\section*{The common temperature in the bond-enthalpy sum rule}

\subsection*{Where the assumption enters}

A metal trialkyl $\mathrm{MR_3}$ loses its alkyl radicals R in three homolytic steps, passing through $\mathrm{MR_2}$ and MR to the atom M. We take all species as ideal gases in internal thermal equilibrium, so that the molar enthalpy $H_X$ of a species $X$ is a function of temperature and independent of pressure. The dissociation enthalpies, counted positive when heat is absorbed, are
\begin{equation}
\begin{aligned}
D_1&=H_{\mathrm{MR_2}}+H_{\mathrm R}-H_{\mathrm{MR_3}},\\
D_2&=H_{\mathrm{MR}}+H_{\mathrm R}-H_{\mathrm{MR_2}},\\
D_3&=H_{\mathrm M}+H_{\mathrm R}-H_{\mathrm{MR}}.
\end{aligned}
\label{eq:steps}
\end{equation}

\begin{quote}
\textbf{Predict.} Add the three lines. What condition makes the intermediates drop out?
\end{quote}

Each intermediate appears once as a product and once as a reactant, and the two entries cancel when they refer to the same temperature. Because atoms are conserved, the remaining enthalpies may be replaced by gas-phase enthalpies of formation. This is Hess's law, and it gives the sum rule
\begin{equation}
D_1+D_2+D_3=\Delta_fH(\mathrm M)+3\Delta_fH(\mathrm R)-\Delta_fH(\mathrm{MR_3})\equiv S\equiv3\bar D,
\label{eq:sum}
\end{equation}
which defines the total $S$ and the mean bond enthalpy $\bar D$. Once $S$ is known, two steps fix the third. If the second bond is weak, $D_2=\bar D-\delta$ with $\delta>0$, then $D_1+D_3=2\bar D+\delta$, and therefore
\begin{equation}
\max(D_1,D_3)\ge\bar D+\frac{\delta}{2}.
\label{eq:forced}
\end{equation}

The assumption we examine is the common temperature. If step 1 is taken at $T_1$ and step 2 at $T_2$, the dialkyl leaves the remainder $H_{\mathrm{MR_2}}(T_1)-H_{\mathrm{MR_2}}(T_2)$ in the sum.

\subsection*{Dropping the assumption}

Suppose that $S$ is known at a reference temperature $T_0$, while $D_1$ and $D_2$ are known at higher temperatures $T_1$ and $T_2$. Ignoring the mismatch gives the estimate
\begin{equation}
\tilde D_3=S(T_0)-D_1(T_1)-D_2(T_2).
\label{eq:naive}
\end{equation}

\begin{quote}
\textbf{Predict.} If $D_1$ and $D_2$ are smaller at their own temperatures than at $T_0$, is $\tilde D_3$ too high or too low?
\end{quote}

Too little has been subtracted, so it is too high. To find by how much, differentiate Eq.~\eqref{eq:steps} to obtain Kirchhoff's law, $dD_i/dT=\Delta C_{p,i}$, where $\Delta C_{p,i}$ is the molar heat capacity at constant pressure of the products of step $i$ minus that of its reactant. Subtracting Eq.~\eqref{eq:naive} from the value of $D_3$ that Eq.~\eqref{eq:sum} gives at $T_0$ yields
\begin{equation}
\begin{aligned}
D_3(T_0)&=\tilde D_3+\varepsilon,\qquad \varepsilon=\varepsilon_1+\varepsilon_2,\\
\varepsilon_i&=D_i(T_i)-D_i(T_0)=\int_{T_0}^{T_i}\Delta C_{p,i}\,dT.
\end{aligned}
\label{eq:corr}
\end{equation}
To first order in the temperature offsets the correction is
\begin{equation}
\varepsilon_{\mathrm{lin}}=\Delta C_{p,1}(T_0)\,(T_1-T_0)+\Delta C_{p,2}(T_0)\,(T_2-T_0).
\label{eq:lin}
\end{equation}
The metal atom takes part in neither step 1 nor step 2, so its heat capacity does not enter $\varepsilon$.

\subsection*{Counting modes}

Set $\mathrm R=\mathrm{CH_3}$ and write $R_g$ for the gas constant. We adopt the following model for the four polyatomic species.

\begin{itemize}
\item Each is a nonlinear rigid rotor in a single electronic level, with classical translation and rotation. These motions contribute $3R_g$ to $C_p$, and the $pV$ term adds $R_g$.
\item The C--M--C skeleton of $\mathrm{MR_2}$ is bent. The methyl torsions of $\mathrm{MR_3}$ and $\mathrm{MR_2}$ are classical free rotations, each contributing $R_g/2$.
\item All other modes are harmonic. The M--C stretches (s), methyl rocks (r) and skeletal bends (b) have one wavenumber per type, the same in every species.
\item The six internal vibrations of a methyl group have the same wavenumbers whether the group is bound or free.
\end{itemize}

A nonlinear species of $N$ atoms has $3N-6$ internal modes, which divide as follows. In MR the turning of the methyl group about the bond is an overall rotation, so it is not counted as a torsion.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Species & Methyl & Stretch & Rock & Bend & Torsion & $3N-6$\\
\hline
$\mathrm{MR_3}$ & 18 & 3 & 6 & 3 & 3 & 33\\
$\mathrm{MR_2}$ & 12 & 2 & 4 & 1 & 2 & 21\\
MR & 6 & 1 & 2 & 0 & 0 & 9\\
R & 6 & 0 & 0 & 0 & 0 & 6\\
\hline
\end{tabular}
\end{center}

An oscillator of wavenumber $\tilde\nu_j$ has the characteristic temperature $\theta_j=hc\tilde\nu_j/k_B$. Its molar energy above the zero point and its heat capacity are
\begin{equation}
u_j(T)=\frac{R_g\theta_j}{e^{\theta_j/T}-1},\qquad
C_j=\frac{du_j}{dT}=R_g\left[\frac{\theta_j/2T}{\sinh(\theta_j/2T)}\right]^2.
\label{eq:osc}
\end{equation}
Since $\sinh y/y$ increases from 1 without bound for $y>0$, $C_j$ rises steadily from 0 towards $R_g$ as the temperature rises.

\begin{quote}
\textbf{Predict.} Steps 1 and 2 each break one M--C bond. Do they have the same $\Delta C_p$?
\end{quote}

They do not, because they remove different modes. Each creates one more molecule, worth $4R_g$, and removes one stretch and two rocks. Step 1 also removes two bends and one torsion, whereas step 2 removes one bend and two torsions. The internal methyl vibrations cancel, leaving
\begin{equation}
\begin{aligned}
\Delta C_{p,1}&=\tfrac72R_g-C_s-2C_r-2C_b,\\
\Delta C_{p,2}&=3R_g-C_s-2C_r-C_b.
\end{aligned}
\label{eq:dcp}
\end{equation}
With $\Delta_iu_j=u_j(T_i)-u_j(T_0)$, the integrals in Eq.~\eqref{eq:corr} become
\begin{equation}
\begin{aligned}
\varepsilon_1&=\tfrac72R_g(T_1-T_0)-\Delta_1u_s-2\Delta_1u_r-2\Delta_1u_b,\\
\varepsilon_2&=3R_g(T_2-T_0)-\Delta_2u_s-2\Delta_2u_r-\Delta_2u_b.
\end{aligned}
\label{eq:closed}
\end{equation}
These expressions hold to all orders in the offsets, within the four model premises.

\subsection*{A model of trimethylindium with a weak second bond}

Let M stand for indium and take $T_0=298.15$~K. We assume $S(T_0)=480$~kJ/mol, $D_1=210$~kJ/mol at an assumed $T_1=700$~K, and a weak $D_2=80$~kJ/mol at an assumed $T_2=600$~K. The assumed wavenumbers are $500$~cm$^{-1}$ for the stretch, $700$~cm$^{-1}$ for the rock and $120$~cm$^{-1}$ for the bend. All results below belong to this model and are not data for the real compound.

The mean bond enthalpy at $T_0$ is $160$~kJ/mol, and the uncorrected estimate is $\tilde D_3=190$~kJ/mol. At $T_0$, Eq.~\eqref{eq:dcp} gives $\Delta C_{p,1}=0.091\,R_g$ and $\Delta C_{p,2}=0.56\,R_g$, so that $\varepsilon_{\mathrm{lin}}=1.72$~kJ/mol.

\begin{quote}
\textbf{Predict.} Both heat-capacity changes are positive at $T_0$. Does it follow that $\varepsilon$ is positive?
\end{quote}

It does not. Every $C_j$ rises with temperature and enters Eq.~\eqref{eq:dcp} with a minus sign, so both $\Delta C_{p,i}$ fall on heating, and $\varepsilon_{\mathrm{lin}}$ is an upper bound on $\varepsilon$. In the model $\Delta C_{p,1}$ turns negative at $312$~K and $\Delta C_{p,2}$ at $410$~K, each inside its range of integration. Equation~\eqref{eq:closed} gives $\varepsilon_1=-2.27$~kJ/mol and $\varepsilon_2=-0.19$~kJ/mol, hence
\begin{equation}
\varepsilon=-2.46\ \mathrm{kJ/mol},\qquad
D_3(T_0)=187.5\ \mathrm{kJ/mol}.
\label{eq:result}
\end{equation}
The uncorrected estimate is too high by $1.3$ per cent. Over these temperature intervals the first-order term has the wrong sign, so the integrated form is needed to correct it.

The correction $\varepsilon_i$ of each step is plotted against the temperature $T_i$ of that step, both from Eq.~\eqref{eq:closed} and to first order, with $T_0=298.15$~K and the three wavenumbers held fixed. The first-order lines rise steadily, whereas the integrated curves pass through maxima where $\Delta C_{p,i}$ vanishes, at $312$~K for step 1 and $410$~K for step 2. At the assumed temperatures $\varepsilon_1$ is well below zero and $\varepsilon_2$ has just turned negative.

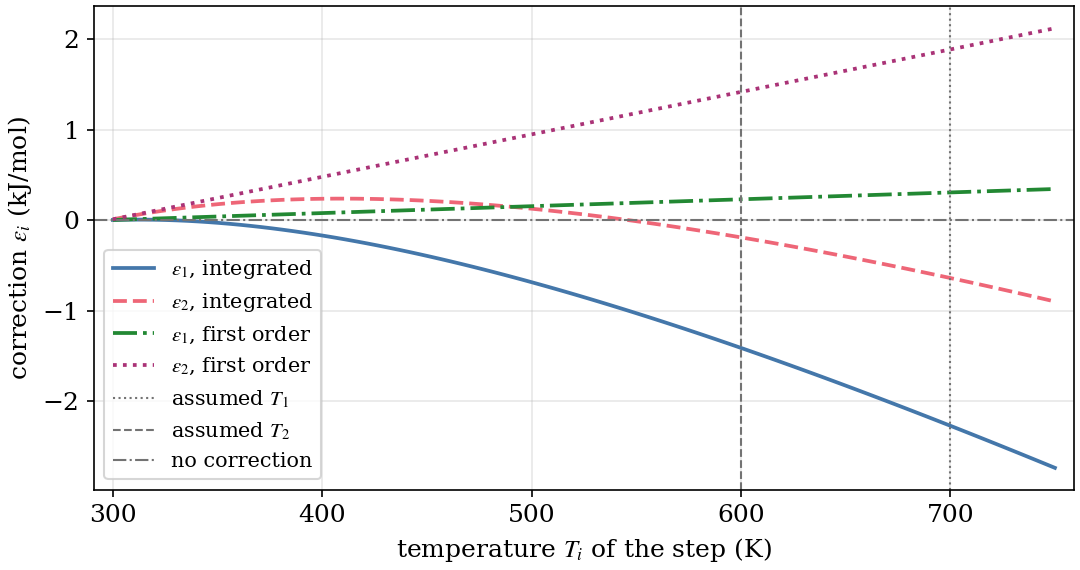

\subsection*{Does the weak bond still force a strong one?}

Referred to $T_0$, the first two steps are $D_1=212.3$~kJ/mol and $D_2=80.2$~kJ/mol, so $\delta=79.8$~kJ/mol. Equation~\eqref{eq:forced} then requires one bond of at least $199.9$~kJ/mol. The first bond meets this requirement, while the third lies between that threshold and the mean.

\begin{quote}
\textbf{Predict.} With the assumed enthalpies and temperatures held fixed, could other wavenumbers push the third bond below the mean, or lift the second above it?
\end{quote}

Inserting $0<C_j<R_g$ into Eq.~\eqref{eq:dcp} and integrating gives bounds that contain no wavenumber:
\begin{equation}
\begin{aligned}
-\tfrac32R_g(T_1-T_0)&<\varepsilon_1<\tfrac72R_g(T_1-T_0),\\
-R_g(T_2-T_0)&<\varepsilon_2<3R_g(T_2-T_0).
\end{aligned}
\label{eq:bounds}
\end{equation}
The total correction thus lies between $-7.5$ and $19.2$~kJ/mol. It follows that $D_3(T_0)$ exceeds $182.5$~kJ/mol and that $D_2(T_0)$ stays below $82.5$~kJ/mol. For every choice of the three wavenumbers, the model's second bond remains weaker than the mean and its third bond stronger.